# Elimination of the Euler angles in the three-body problem

**Problem.** Reduce the three-body Schrödinger equation, at given orbital angular momentum $L$ and parity, to equations in three internal coordinates. Count the internal functions, express the result through bipolar harmonics, and apply it to the $2p^2\,{}^3P^e$ state of H⁻.

## Premises and conventions

Two electrons at $\mathbf r_1,\mathbf r_2$ move around a fixed point nucleus of charge $Z$. The Hamiltonian is nonrelativistic and independent of spin. In atomic units,

$$H=-\tfrac12(\nabla_1^2+\nabla_2^2)+V,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1s,\qquad s=|\mathbf r_1-\mathbf r_2|. \tag{1}$$

$H$ commutes with the total orbital angular momentum, with inversion and with electron exchange. Its eigenfunctions can therefore be chosen as multiplets $\Psi_{LM}$, $M=-L,\dots,L$, of parity

$$\Pi=(-1)^{L+\lambda},\qquad \lambda=0\ \text{or}\ 1.$$

Steps 1–3 rest on rotation and inversion symmetry alone. They hold for any three-body system with these symmetries, with $\mathbf r_1,\mathbf r_2$ the two relative vectors left after the centre of mass is separated.

Rotations are active, $R=R_z(\alpha)R_y(\beta)R_z(\gamma)$, and $D^L_{MK}(R)=e^{-iM\alpha}d^L_{MK}(\beta)e^{-iK\gamma}$. Spherical harmonics and Clebsch–Gordan coefficients have Condon–Shortley phases. A multiplet is defined by $\Psi_{LM}(R^{-1}\mathbf r_1,R^{-1}\mathbf r_2)=\sum_K\Psi_{LK}(\mathbf r_1,\mathbf r_2)D^L_{KM}(R)$. Replacing $R$ by $R^{-1}$ and using the unitarity of $D^L$ gives

$$\Psi_{LM}(R\mathbf r_1,R\mathbf r_2)=\sum_{K=-L}^{L}D^{L*}_{MK}(R)\,\Psi_{LK}(\mathbf r_1,\mathbf r_2). \tag{2}$$

## Step 1. Separate the orientation

Let $\theta$ be the angle between the two vectors, so that $s^2=r_1^2+r_2^2-2r_1r_2\cos\theta$. Collinear configurations have measure zero, and we take $0<\theta<\pi$. Define the reference configuration

$$\mathbf r_1^0=r_1(0,0,1),\qquad \mathbf r_2^0=r_2(\sin\theta,0,\cos\theta).$$

Each configuration is $\mathbf r_i=R\,\mathbf r_i^0$ for a unique $R$: the angles $\beta,\alpha$ are the polar angles of $\mathbf r_1$, and $\gamma$ is the azimuth of $\mathbf r_2$ about $\mathbf r_1$. Applying (2) to the reference configuration gives

$$\boxed{\Psi_{LM}=\sum_{K=-L}^{L}D^{L*}_{MK}(\alpha,\beta,\gamma)\,f_K(r_1,r_2,\theta)},\qquad f_K=\Psi_{LK}(\mathbf r_1^0,\mathbf r_2^0). \tag{3}$$

The $2L+1$ functions $f_K$ do not depend on $M$. Conversely, a further rotation $R'$ replaces $R$ by $R'R$ and leaves $r_1,r_2,\theta$ unchanged. Since $D^L(R'R)=D^L(R')D^L(R)$, the sum (3) obeys (2) for any choice of the $f_K$.

Because $s\,ds=r_1r_2\sin\theta\,d\theta$ at fixed $r_1,r_2$, the volume element is

$$d^3r_1\,d^3r_2=r_1r_2s\,dr_1\,dr_2\,ds\;\sin\beta\,d\alpha\,d\beta\,d\gamma .$$

## Step 2. Impose parity

Both reference vectors lie in the $xz$ plane, so inversion acts on them as a rotation by $\pi$ about $y$: $-\mathbf r_i^0=R_y(\pi)\mathbf r_i^0$. Insert this rotation in (2), with $d^L_{KK'}(\pi)=(-1)^{L+K}\delta_{K',-K}$. The result is $\Pi f_K=(-1)^{L+K}f_{-K}$, that is,

$$f_{-K}=(-1)^{K+\lambda}f_K. \tag{4}$$

Inversion of a general configuration replaces $R$ by $RR_y(\pi)$, so (4) is also sufficient for parity $\Pi$. It fixes the functions with negative $K$. At $K=0$ it is an identity for $\lambda=0$ and forces $f_0=0$ for $\lambda=1$.

| Parity | Independent functions | Number |
|---|---|---|
| $(-1)^L$ | $f_0,f_1,\dots,f_L$ | $L+1$ |
| $(-1)^{L+1}$ | $f_1,\dots,f_L$ | $L$ |

In particular, there is no state with $L=0$ and odd parity.

## Step 3. Pass to bipolar harmonics

The bipolar harmonics

$$\mathcal Y^{l_1l}_{LM}=\sum_{m_1,m}\langle l_1m_1\,l\,m|LM\rangle\,Y_{l_1m_1}(\hat{\mathbf r}_1)\,Y_{lm}(\hat{\mathbf r}_2)$$

form multiplets of parity $(-1)^{l_1+l}$. Keep those with $l_1+l=L+\lambda$. The triangle condition $|l_1-l|\le L$ then gives $l=\lambda,\dots,L$, which is as many values as there are independent $f_K$.

In the reference configuration $Y_{l_1m_1}(\hat{\mathbf z})=\sqrt{(2l_1+1)/4\pi}\,\delta_{m_10}$. The internal functions of these harmonics are therefore

$$B_{Kl}(\theta)=\sqrt{\frac{2l_1+1}{4\pi}}\;\langle l_10\,lK|LK\rangle\,Y_{lK}(\theta,0),\qquad l_1=L+\lambda-l.$$

For $K,l=\lambda,\dots,L$ this is a square matrix. It is triangular, because $B_{Kl}=0$ for $K>l$. On the diagonal, $Y_{ll}(\theta,0)$ is a nonzero multiple of $\sin^l\theta$, and Racah's sum for the Clebsch–Gordan coefficient has a single term:

$$\langle l_10\,l\,l|L\,l\rangle^2=\frac{(2L+1)\,(2l)!\,(2L+\lambda-2l)!\,(L+l)!}{(2l-\lambda)!\,(2L+\lambda+1)!\,(L-l)!}>0 .$$

Hence $\det B\neq0$ for $0<\theta<\pi$, and the system $f_K=\sum_lB_{Kl}F_l$ has a unique solution $F_l$. Both sides obey (4), so the equality extends to all $K$. Equation (3) carries it to every orientation:

$$\boxed{\Psi_{LM}=\sum_{l=\lambda}^{L}F_l(r_1,r_2,\theta)\,\mathcal Y^{L+\lambda-l,\;l}_{LM}(\hat{\mathbf r}_1,\hat{\mathbf r}_2)}. \tag{5}$$

This finite expansion with scalar coefficients is equivalent to (3) with (4).

## Step 4. Write the harmonics as polynomials

Put $\xi_i=x_i+iy_i$ and $w=\xi_1z_2-\xi_2z_1$, and define

$$P_l=w^\lambda\,\xi_1^{L-l}\,\xi_2^{l-\lambda},\qquad l=\lambda,\dots,L.$$

This polynomial is homogeneous of degree $l_1$ in $\mathbf r_1$ and of degree $l$ in $\mathbf r_2$. It is harmonic in each vector, because $\partial_{x_i}^2+\partial_{y_i}^2$ annihilates powers of $\xi_i$ and $P_l$ is at most linear in $z_i$.

It has $M=L$. The raising operator $L_+=\sum_i[z_i(\partial_{x_i}+i\partial_{y_i})-\xi_i\partial_{z_i}]$ annihilates $\xi_1$, $\xi_2$ and $w$, and hence $P_l$. Since $L$ occurs once in the coupling of $l_1$ and $l$, $P_l$ is a constant multiple of $r_1^{l_1}r_2^{l}\,\mathcal Y^{l_1l}_{LL}$.

Let $P_{lM}$ be the multiplet with top member $P_{lL}=P_l$. Absorbing the constants and radial powers into the coefficients turns (5) into

$$\Psi_{LM}=\sum_{l=\lambda}^{L}P_{lM}\,G_l(r_1,r_2,s). \tag{6}$$

Euler's theorem on homogeneous functions, together with $\mathbf r_2\cdot\nabla_1w=\mathbf r_1\cdot\nabla_2w=0$, gives

$$\begin{aligned}\mathbf r_1\cdot\nabla_1P_l&=l_1P_l,&\qquad \mathbf r_2\cdot\nabla_1P_l&=(L-l)P_{l+1},\\ \mathbf r_2\cdot\nabla_2P_l&=l\,P_l,&\qquad \mathbf r_1\cdot\nabla_2P_l&=(l-\lambda)P_{l-1}.\end{aligned} \tag{7}$$

These four operators are scalars and commute with $L_-$, so (7) holds for every $M$.

Electron exchange turns $P_l$ into $(-1)^\lambda P_{L+\lambda-l}$. The Pauli principle requires the spatial function for total spin $S$ to change by $(-1)^S$, so

$$G_l(r_2,r_1,s)=(-1)^{S+\lambda}\,G_{L+\lambda-l}(r_1,r_2,s). \tag{8}$$

## Step 5. Derive the internal equations

Write $\partial_1,\partial_2,\partial_s$ for the derivatives with respect to $r_1,r_2,s$. For a scalar $G$ the chain rule gives

$$\nabla_1G=\frac{\mathbf r_1}{r_1}\,\partial_1G+\frac{\mathbf r_1-\mathbf r_2}{s}\,\partial_sG,$$

and likewise with 1 and 2 interchanged. Taking the divergences shows that $H$ acts on scalars as

$$H_0=-\frac12\sum_{i=1}^2\Big(\partial_i^2+\frac2{r_i}\partial_i\Big)-\partial_s^2-\frac2s\partial_s-(\mu_1\partial_1+\mu_2\partial_2)\partial_s+V,$$

$$\mu_1=\frac{r_1^2-r_2^2+s^2}{2r_1s},\qquad \mu_2=\frac{r_2^2-r_1^2+s^2}{2r_2s}.$$

Since $P_{lM}$ is harmonic, $H(P_{lM}G)=P_{lM}H_0G-\sum_i\nabla_iP_{lM}\cdot\nabla_iG$. With (7) this becomes

$$H(P_{lM}G)=P_{lM}\Big[H_0-\frac{l_1}{r_1}\partial_1-\frac l{r_2}\partial_2-\frac{L+\lambda}s\partial_s\Big]G+\big[(L-l)P_{l+1,M}+(l-\lambda)P_{l-1,M}\big]\frac{\partial_sG}s .$$

Insert (6) in $H\Psi_{LM}=E\Psi_{LM}$. The expansion is unique by Step 3, so the coefficients of each multiplet $P_{lM}$ can be equated:

$$\boxed{\Big[H_0-\frac{L+\lambda-l}{r_1}\partial_1-\frac l{r_2}\partial_2-\frac{L+\lambda}s\partial_s\Big]G_l+\frac1s\,\partial_s\big[(L-l+1)G_{l-1}+(l+1-\lambda)G_{l+1}\big]=EG_l} \tag{9}$$

Here $l=\lambda,\dots,L$ and $G_{\lambda-1}=G_{L+1}=0$. These are $L+1-\lambda$ coupled equations, free of the Euler angles.

## Step 6. Illustration: H⁻ in the $2p^2\,{}^3P^e$ state

**Reduction.** Here $Z=1$, $L=1$, $\lambda=1$ and $S=1$, so one internal function remains. With $\mathbf C=\mathbf r_1\times\mathbf r_2$ one has $w=i(C_x+iC_y)$. The three Cartesian components of the state are thus $\mathbf C\,G$, and (8) makes $G$ symmetric in $r_1,r_2$. Equation (9) reads

$$\Big[H_0-\frac1{r_1}\partial_1-\frac1{r_2}\partial_2-\frac2s\partial_s\Big]G=EG .$$

**Threshold.** By the Hunziker–van Winter–Zhislin theorem, applied within this symmetry, the continuum begins at the lowest allowed energy of a hydrogen atom plus a free electron. For $L=1$ and even parity, their two orbital angular momenta differ by at most 1 and have an even sum. They are therefore equal, and they cannot both vanish. The lowest allowed atomic level is $2p$, so the threshold is $-1/8$ hartree.

**Energy functional.** In the six-dimensional configuration space, for real $G$,

$$|\nabla(C_zG)|^2=C_z^2|\nabla G|^2+\nabla C_z\cdot\nabla(C_zG^2).$$

The last term integrates to zero because $C_z$ is harmonic. The orientation average of $C_z^2$ is $|\mathbf C|^2/3$, so

$$E[G]=\frac{\int\big[\tfrac12|\nabla_1G|^2+\tfrac12|\nabla_2G|^2+VG^2\big]\,|\mathbf C|^2\,r_1r_2s\,dr_1dr_2ds}{\int G^2\,|\mathbf C|^2\,r_1r_2s\,dr_1dr_2ds}.$$

**Matrix elements.** Set $r_1=t_2+t_3$, $r_2=t_1+t_3$ and $s=t_1+t_2$. The triangle inequalities become $t_i\ge0$, and the Jacobian is constant. Heron's formula gives $|\mathbf C|^2=4t_1t_2t_3(t_1+t_2+t_3)$, and $\mu_i=1-2t_it_3/(r_is)$.

For two functions $g=e^{-ar_1-br_2-cs}$ and $g'=e^{-a'r_1-b'r_2-c's}$ one has $gg'=\exp(-\sum_it_i/X_i)$, where

$$X_1^{-1}=b+c+b'+c',\qquad X_2^{-1}=a+c+a'+c',\qquad X_3^{-1}=a+b+a'+b'$$

must be positive. Define

$$\langle\phi\rangle=\int\phi\;gg'\,t_1t_2t_3(t_1+t_2+t_3)\,r_1r_2s\;dt_1dt_2dt_3 .$$

Expand the polynomials and use $\int_0^\infty t^ne^{-t/X}dt=n!\,X^{n+1}$. With $\kappa=12(X_1X_2X_3)^2$, the overlap is

$$N=\langle1\rangle=\kappa\Big[4\sum_{i\ne j}X_i^3X_j+6\sum_{i<j}X_i^2X_j^2+8X_1X_2X_3\sum_iX_i\Big].$$

The integrals $U_1=\langle1/r_1\rangle$, $U_2=\langle1/r_2\rangle$ and $U_3=\langle1/s\rangle$ are, with $(i,j,k)$ a permutation of $(1,2,3)$,

$$U_i=\kappa\big[2X_i^3+2X_i^2(X_j+X_k)+X_i(X_j+X_k)^2+X_jX_k(X_j+X_k)\big].$$

For $(i,j)=(1,2)$ or $(2,1)$,

$$Q_i=\Big\langle\frac{t_it_3}{r_is}\Big\rangle=\kappa X_iX_3\big[4(X_i^2+X_3^2)+6X_iX_3+2X_j(X_i+X_3)\big].$$

The chain rule gives $\nabla_1g\cdot\nabla_1g'=[aa'+cc'+(ac'+a'c)\mu_1]\,gg'$, and similarly for electron 2. The Hamiltonian element is therefore

$$H_{gg'}=\tfrac12\big[(a+c)(a'+c')+(b+c)(b'+c')\big]N-(ac'+a'c)Q_1-(bc'+b'c)Q_2-Z(U_1+U_2)+U_3 .$$

**Numbers.** A single function with $a=b=\zeta$ and $c=0$ gives $E=\zeta^2-\zeta+\tfrac{21}{64}\zeta$. Its minimum, at $\zeta$ = 0.336, lies above the threshold.

For a larger trial space, take the symmetric functions $g(r_1,r_2,s)+g(r_2,r_1,s)$ with all combinations of these assumed exponents, in inverse bohr:

- $a$ = 0.5 or 0.4;
- $c$ = 0 or 0.1;
- $b+c=2^n\eta$, with $n=0,\dots,4$ and $\eta$ = 0.04.

The sums $a+b$, $a+c$ and $b+c$ are positive for all 20 functions, so the integrals converge. Up to a common factor, each element of the matrices $\mathsf H$ and $\mathsf N$ is the expression above plus the same expression with $a'$ and $b'$ interchanged. By the Rayleigh–Ritz principle, the lowest root of $\det(\mathsf H-E\,\mathsf N)=0$ is an upper bound on the lowest energy of this symmetry.

| Trial space | Energy (hartree) |
|---|---|
| One exponential, best $\zeta$ | -0.112854 |
| The 10 functions with $c=0$ | -0.124564 |
| All 20 functions | -0.125198 |

The last value lies below $-1/8$ hartree. For the Hamiltonian (1), H⁻ therefore has a bound ${}^3P^e$ state, described by the single internal function $G(r_1,r_2,s)$ and lying at least 5.39 meV below the threshold H($2p$) + e⁻.

The energy of a single exponential, plotted against $\zeta$ for $Z=1$, stays well above the threshold, missing it by 0.012 hartree even at its minimum. The horizontal lines show how narrow the binding is: the 10 functions with $c=0$ still end 4.4 × 10⁻⁴ hartree above the threshold, and adding the functions that depend on $s$ brings the energy 2.0 × 10⁻⁴ hartree below it.

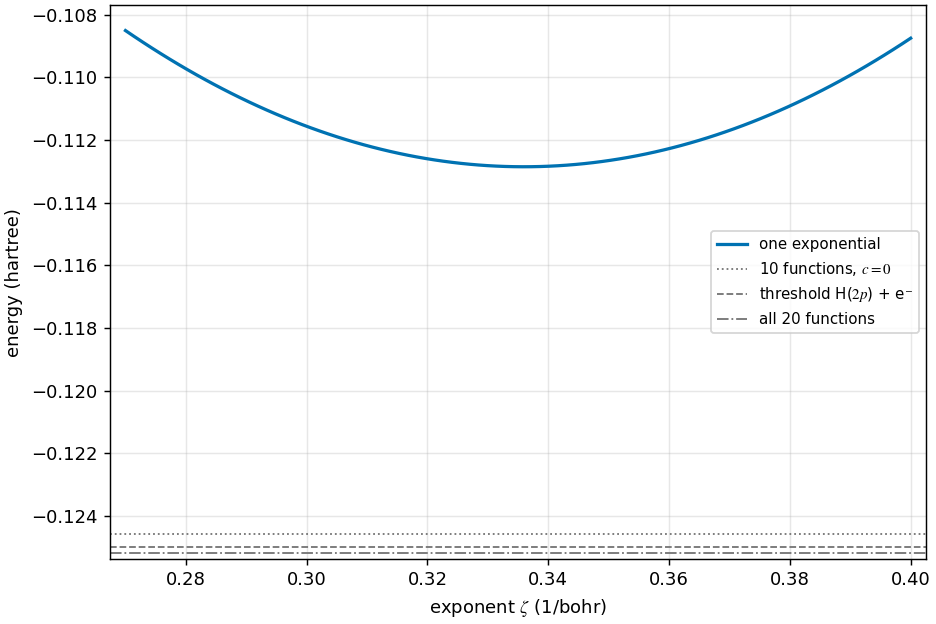

